\section{Inferring localised hot-carrier damage from drain-bias stress data}

\subsection{Data and task}

Three groups of output drivers, each of 400 devices, are stressed at high drain bias. The table gives the gate width $W$, the gate length $L$, the sample mean $m$ of the threshold-voltage shift (counted positive) and its sample standard deviation $s$, with divisor $M-1$ in $s^2$ for $M$ devices. The readings are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccccc}
Group & $W$ (nm) & $L$ (nm) & $m$ (mV) & $s$ (mV)\\ \hline
1 & 10000 & 100 & 60.05 & 1.927\\
2 & 40000 & 100 & 59.98 & 0.932\\
3 & 40000 & 200 & 30.01 & 0.482
\end{tabular}
\end{center}

The model has these premises:
\begin{itemize}
\item Defects lie in a drain-side strip of length $\ell\le L$, with areal density $n$. Both $\ell$ and $n$ are the same in all groups.
\item The number of defects in a device is Poisson distributed with mean $\lambda=n\ell W$.
\item Each defect adds an independent, exponentially distributed step of mean $\eta=h_0/(WL)$.
\item Devices are independent, and the readings contain no readout noise.
\end{itemize}
Find the defect number per unit width, $k=n\ell$, and the step constant $h_0$, with their standard errors. Then find $n$ for an assumed strip length of 20 nm.

\subsection{From the model to the moments}

One exponential step has the moment generating function $1/(1-\eta t)$ for $t<1/\eta$. A Poisson number of such steps therefore has the cumulant generating function
\begin{equation}
K(t)=\lambda\left(\frac{1}{1-\eta t}-1\right),\qquad \kappa_j=\lambda\,j!\,\eta^j .
\end{equation}
The first two cumulants are the mean $\mu$ and the variance $\sigma^2$:
\begin{equation}
\mu=\lambda\eta=\frac{k h_0}{L},\qquad
\sigma^2=2\lambda\eta^2=\frac{2k h_0^2}{W L^2},\qquad
\frac{\sigma}{\mu}=\sqrt{\frac{2}{kW}} .
\end{equation}
At fixed $k$ and $h_0$ the mean scales as $1/L$. The relative spread scales as $1/\sqrt W$ and does not depend on $L$.

\subsection{Inversion}

Replacing $\mu$ and $\sigma$ by $m$ and $s$ and solving gives, for each group,
\begin{equation}
k=\frac{2m^2}{W s^2},\qquad h_0=\frac{W L s^2}{2m}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
Group & $k$ (nm$^{-1}$) & $h_0$ (V\,nm$^2$)\\ \hline
1 & 0.194 & 30.9\\
2 & 0.207 & 29.0\\
3 & 0.194 & 31.0
\end{tabular}
\end{center}

\subsection{How sampling errors carry through}

For $M$ independent devices the sample moments obey
\begin{equation}
\mathrm{Var}(m)=\frac{\kappa_2}{M},\quad
\mathrm{Cov}(m,s^2)=\frac{\kappa_3}{M},\quad
\mathrm{Var}(s^2)=\frac{\kappa_4}{M}+\frac{2\kappa_2^2}{M-1}.
\end{equation}
Inserting the cumulants and dividing by the matching products of $\mu$ and $\sigma^2$ gives the relative variances and covariance
\begin{equation}
\frac{2}{\lambda M},\qquad \frac{3}{\lambda M},\qquad \frac{6}{\lambda M}+\frac{2}{M-1}.
\end{equation}
To first order in the deviations, the inversion formulas give
\begin{equation}
\frac{\delta k}{k}=2\frac{\delta m}{m}-\frac{\delta s^2}{s^2},\qquad
\frac{\delta h_0}{h_0}=\frac{\delta s^2}{s^2}-\frac{\delta m}{m}.
\end{equation}
Both relative errors then have the same variance,
\begin{equation}
v=\frac{2}{M-1}+\frac{2}{\lambda M},
\end{equation}
and their covariance is $-2/(M-1)-1/(\lambda M)$. In the product $kh_0$ the terms in $1/(M-1)$ cancel, which leaves the relative variance $2/(\lambda M)$. For group 1 the relative standard error is 7.1\% for each parameter and 0.16\% for their product.

The groups are independent, so the plain average over three groups has the relative standard error
\begin{equation}
\varepsilon=\frac13\sqrt{v_1+v_2+v_3},
\end{equation}
evaluated with $\lambda_i=\bar k W_i$, where $\bar k$ is the average of the three values of $k$.

Rounding moves $m$ by at most 0.005 mV and $s$ by at most 0.0005 mV. To first order, the relative change of either parameter is at most $2(\delta m/m+\delta s/s)$. This bound is largest in group 3, where it is 0.24\%, less than $\varepsilon$.

\subsection{Result}

The averages and their standard errors are
\begin{itemize}
\item $k$ = 0.198 $\pm$ 0.008 nm$^{-1}$,
\item $h_0$ = 30.3 $\pm$ 1.2 V\,nm$^2$,
\end{itemize}
with $\varepsilon$ = 4.1\%. Since $\mu$ and $\sigma$ contain $n$ and $\ell$ through their product alone, these moments cannot separate the two. The assumed strip length gives $n$ = 9.92 × 10¹¹ cm$^{-2}$. At fixed $\ell$ this density has the relative error $\varepsilon$; an error in $\ell$ adds $-\delta\ell/\ell$ to first order.

\subsection{Check of the scaling}

\begin{center}
\begin{tabular}{lcc}
Ratio & Data & Model\\ \hline
$m_1/m_2$ (width changed) & 1.001 & 1\\
$m_2/m_3$ (length changed) & 1.999 & 2\\
$(s_1/m_1)/(s_2/m_2)$ (width changed) & 2.07 & 2\\
$(s_3/m_3)/(s_2/m_2)$ (length changed) & 1.03 & 1
\end{tabular}
\end{center}

The logarithm of a ratio of means has the variance $2/(\lambda_iM)+2/(\lambda_jM)$. Because $k=2m^2/(Ws^2)$, the relative error of $s/m$ is half that of $k$, so the logarithm of a ratio of relative spreads has the variance $(v_i+v_j)/4$. All four logarithms agree with the model within one standard error.

The relative spread of the threshold-voltage shift is plotted against the gate width $W$, as $\sigma/\mu$ from the model with $k$ fixed at the average 0.198 nm$^{-1}$ and as $s/m$ for the three groups. The points lie close to the falling curve, and the two groups of equal width nearly coincide although their gate lengths differ by a factor of 2.

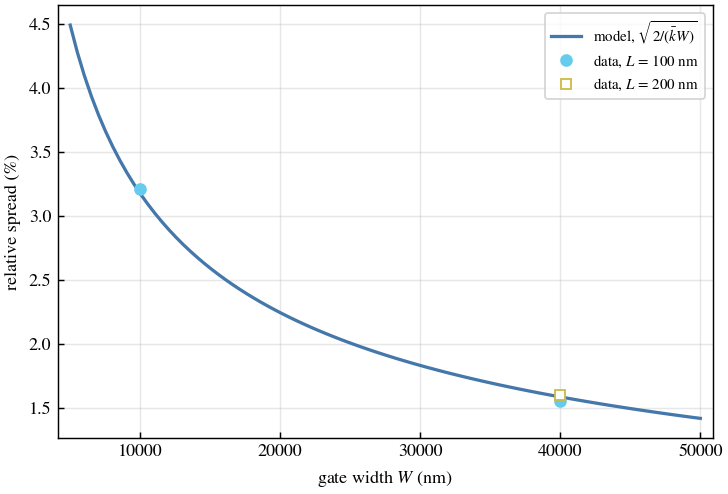

